# Bhatt–Lee decimation and the two-fluid response of a boron-doped silicon model

**Beside the Hamiltonian.** Each neutral boron acceptor binds one hole. The model assumes that one Kramers doublet per acceptor matters, written as a spin 1/2 with $g=2$, and that the exchange is isotropic:

$$H=\sum_{i<j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j .$$

The spin operators are dimensionless, and $J_{ij}>0$ favours antiparallel spins. An isolated pair has a singlet at $-\tfrac34J_{12}$ and a triplet at $+\tfrac14J_{12}$, so its gap is $J_{12}$.

**The question.** One condition is changed and the others are held. What are the sign and size of the response when

1. a neighbour's exchange link is moved from one spin of a strong pair to the other,
2. the sample is cooled,
3. every exchange coupling is doubled,
4. the exponent $\alpha$ of the surviving moments is raised,
5. itinerant holes are added,
6. the sharp thermal cutoff is replaced by Boltzmann weights?

## Comments on the decimation step

**At "remove the strongest singlet".** Let $J_{12}$ be much larger than the couplings of spins 1 and 2 to their neighbours $k$ and $l$. The perturbation is

$$V=\sum_{m=k,l}(J_{1m}\mathbf S_1+J_{2m}\mathbf S_2)\cdot\mathbf S_m .$$

In the singlet each of $\mathbf S_1,\mathbf S_2$ has zero expectation value, so the first order vanishes. The sum $\mathbf S_1+\mathbf S_2$ annihilates the singlet. What acts on it is therefore the difference $\mathbf D=\mathbf S_1-\mathbf S_2$:

$$V|s\rangle=\tfrac12\sum_m\Delta_m\,\mathbf D\cdot\mathbf S_m|s\rangle,\qquad \Delta_m=J_{1m}-J_{2m}.$$

**At the factor 1/2.** The state $\mathbf D|s\rangle$ lies in the triplet, at energy $J_{12}$ above the singlet. In the singlet $\mathbf D^2=2(\mathbf S_1^2+\mathbf S_2^2)=3$, and isotropy gives $\langle s|D^aD^b|s\rangle=\delta_{ab}$. Second order then yields

$$H_{\rm eff}=-\frac{1}{4J_{12}}\sum_{m,m'}\Delta_m\Delta_{m'}\,\mathbf S_m\cdot\mathbf S_{m'} .$$

Terms with $m=m'$ are constants. The pair $k,l$ occurs twice, which turns 1/4 into 1/2. With the direct coupling added,

$$J'_{kl}=J_{kl}+\frac{(J_{1k}-J_{2k})(J_{2l}-J_{1l})}{2J_{12}} .$$

### Change 1: move a link

*Reasoning.* Spins 1 and 2 are antiparallel in the singlet. If $k$ opposes 1 and $l$ opposes 2, then $k$ and $l$ oppose each other, so the generated coupling is positive. Moving $l$'s link to spin 1 makes both neighbours oppose the same spin, and the sign flips. If $l$ is linked equally to both, the two influences cancel.

*Calculation.* Take $J_{kl}=0$ and an assumed strength of 0.01 $J_{12}$ for each weak link. Spin $k$ is linked to spin 1 throughout. The last column comes from diagonalising all four spins. Their four lowest levels are a singlet and a triplet of the total spin, and $J'_{kl}$ is the triplet energy minus the singlet energy.

| Link of $l$ | $J'_{kl}/J_{12}$, second order | $J'_{kl}/J_{12}$, diagonalised |
|---|---|---|
| to spin 2 | 5.00 × 10⁻⁵ | 5.08 × 10⁻⁵ |
| to spin 1 | −5.00 × 10⁻⁵ | −5.02 × 10⁻⁵ |
| equally to 1 and 2 | 0 | 2.54 × 10⁻⁷ |

Moving the link from 2 to 1 changes the coupling by $-J_{1k}J_{2l}/J_{12}$, twice the original value. In the balanced case the diagonalised remainder is less than a twentieth of the coupling in the first row.

## Comments on the thermodynamics

**At "free spins survive".** Decimation is stopped when the largest remaining coupling reaches $k_BT$. The sharp-cutoff estimate treats removed pairs as inert and survivors as free. Their density is taken as the premise

$$n(T)=N\left(\frac{T}{T_0}\right)^{1-\alpha},\qquad T\le T_0,\quad 0<\alpha<1 .$$

The model sample has $N$ = 3 × 10¹⁸ cm⁻³ moments, an assumed $T_0$ = 10 K and an assumed $\alpha$ = 0.6.

**At "both vary as $T^{-\alpha}$".** With moment $\mu=g\mu_B/2=\mu_B$, the Curie law gives the SI volume susceptibility

$$\chi=\frac{\mu_0\mu^2n(T)}{k_BT}\propto T^{-\alpha}.$$

The entropy density is $s=n(T)k_B\ln2$. The heat capacity per volume follows from its slope:

$$\frac CT=\frac{ds}{dT}=(1-\alpha)\ln2\,\frac{k_Bn(T)}{T}\propto T^{-\alpha}.$$

A fixed number of free spins would have constant entropy and $C=0$. The heat capacity here comes from spins that join or leave the free set as $T$ changes, and this is the origin of the factor $1-\alpha$.

**At the Wilson ratio.** Non-interacting degenerate fermions of moment $\mu$ with density of states $D$, both spin directions counted, have $\chi=\mu_0\mu^2D$ and $C/T=\pi^2k_B^2D/3$. The normalisation that gives them the value 1 is

$$R_W=\frac{\pi^2k_B^2}{3\mu_0\mu^2}\,\frac{\chi}{C/T}.$$

For the surviving moments $n(T)$ cancels:

$$R_{\rm loc}=\frac{\pi^2}{3(1-\alpha)\ln2}.$$

At 0.1 K the model has $n$ = 4.75 × 10¹⁷ cm⁻³, $\chi$ = 3.72 × 10⁻⁵, $C/T$ = 18.2 J m⁻³ K⁻² and $R_{\rm loc}$ = 11.9. These are the base values for the changes below.

### Change 2: cool the sample

*Reasoning.* Each free moment responds more strongly at lower temperature, but fewer moments remain free. Since $1-\alpha<1$, the loss of moments is weaker than the Curie gain. So $\chi$ rises, by less than the Curie factor. $C$ falls with $n$, while $R_{\rm loc}$ stays put.

*Calculation.* Cooling from 0.1 K to 0.01 K multiplies

- $n$ and $C$ by 0.398,
- $\chi$ and $C/T$ by 3.98,
- $R_{\rm loc}$ by 1.

A fixed set of free moments would have raised $\chi$ by a factor of 10.

### Change 3: double every exchange coupling

*Reasoning.* The decimation rule is homogeneous: multiplying all couplings by $\lambda$ multiplies $J'_{kl}$ by $\lambda$. The order in which pairs are removed is therefore unchanged, and the stopping point depends on $T/\lambda$. Doubling the couplings doubles $T_0$. More spins are locked at a given $T$, so $\chi$ and $C/T$ both fall.

*Calculation.* At fixed $N$, $\alpha$ and $T$, the density $n$ is multiplied by $2^{-(1-\alpha)}$ = 0.758. The same factor applies to $\chi$ and $C/T$, and $R_{\rm loc}$ does not move. The response is weaker than a halving because the exponent is smaller than 1 in magnitude.

### Change 4: raise the exponent

*Reasoning.* Let $\alpha$ rise to $\alpha'$ with $N$ and $T_0$ fixed. Below $T_0$ more moments survive, so $\chi$ increases. For $C/T$ two effects compete: there are more survivors, but a smaller fraction of them is locked per relative step in temperature. The first effect grows on cooling and the second does not. The sign of the response can thus depend on temperature. The Wilson ratio rises at every $T<T_0$, because $n$ has dropped out of it.

*Calculation.* The factors are

$$\frac{\chi'}{\chi}=\left(\frac{T}{T_0}\right)^{-(\alpha'-\alpha)},\qquad
\frac{(C/T)'}{C/T}=\frac{1-\alpha'}{1-\alpha}\left(\frac{T}{T_0}\right)^{-(\alpha'-\alpha)} .$$

For an assumed $\alpha'$ = 0.7:

| $T$ (K) | factor in $\chi$ | factor in $C/T$ | factor in $R_{\rm loc}$ |
|---|---|---|---|
| 1 | 1.26 | 0.944 | 1.33 |
| 0.1 | 1.58 | 1.19 | 1.33 |

The response of $C/T$ changes sign at

$$T_\times=T_0\left(\frac{1-\alpha'}{1-\alpha}\right)^{1/(\alpha'-\alpha)},$$

which is 0.563 K here. Above $T_\times$ the larger exponent lowers $C/T$; below it, $C/T$ is raised.

Change 4, raising the exponent, is plotted as the factors in $\chi$ and $C/T$ against temperature, for $\alpha$ = 0.6 and $\alpha'$ = 0.7 with $N$ and $T_0$ = 10 K held fixed. Both factors grow on cooling, but the one in $\chi$ exceeds 1 everywhere below $T_0$, while the one in $C/T$ starts below 1 and crosses it only at $T_\times$.

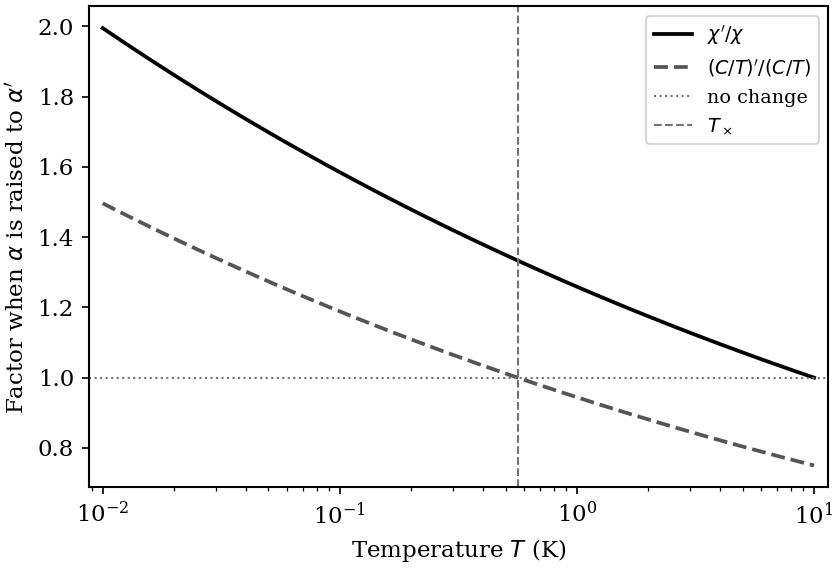

### Change 5: add itinerant holes

*Reasoning.* In the two-fluid picture the contributions of local moments and itinerant holes add. Adding holes while leaving the moments untouched raises both $\chi$ and $C/T$. It lowers the total Wilson ratio, since the new fluid contributes with ratio 1, below $R_{\rm loc}$. Cooling then raises the total ratio again: the local part of $C/T$ grows as $T^{-\alpha}$, while the itinerant part is constant.

*Calculation.* Let the holes be non-interacting and degenerate, with moment $\mu$ and $C/T=\gamma_h$. Writing $\gamma_{\rm loc}$ for the local $C/T$, the definition of $R_W$ gives a weighted mean:

$$R_{\rm tot}=\frac{\gamma_h+R_{\rm loc}\gamma_{\rm loc}(T)}{\gamma_h+\gamma_{\rm loc}(T)} .$$

With an assumed $\gamma_h$ = 2 J m⁻³ K⁻² and the original $\alpha$, the ratio at 0.1 K drops from 11.9 to 10.8. At 0.01 K it is 11.6. A temperature-dependent Wilson ratio can therefore arise although each fluid has a constant one.

### Change 6: soften the cutoff

*Reasoning.* Replace "free or inert" by the thermal response of isolated pairs whose couplings have density $P(J)=AJ^{-\alpha}$, extending far above $k_BT$. The number of pairs with $J<k_BT$ still scales as $T^{1-\alpha}$, so the power laws remain. The prefactors can change, because pairs with $J$ near $k_BT$ are neither free nor inert.

*Calculation.* Set $x=J/k_BT$. One pair has

$$\chi_p=\frac{8\mu_0\mu^2}{k_BT}\frac{1}{e^x+3},\qquad C_p=k_B\frac{3x^2e^x}{(e^x+3)^2}.$$

Averaging over $P(J)$ and integrating by parts once in each average gives

$$R_{\rm pair}=\frac{8\pi^2}{9(1-\alpha)(2-\alpha)}\,\frac{K}{G},$$

$$K=\int_0^\infty\frac{x^{1-\alpha}e^x}{(e^x+3)^2}\,dx,\qquad G=\int_0^\infty\frac{x^{1-\alpha}}{e^x+3}\,dx .$$

For $\alpha$ = 0.6 this is 9.72, compared with 11.9 from the sharp cutoff: softening lowers the ratio.

As $\alpha\to1$, $K\to1/4$ and $G\to(2\ln2)/3$. Hence $(1-\alpha)R_{\rm pair}\to\pi^2/(3\ln2)$, the coefficient of the sharp-cutoff result. In that limit the couplings pile up at $J\ll k_BT$, where the pairs do consist of two free spins.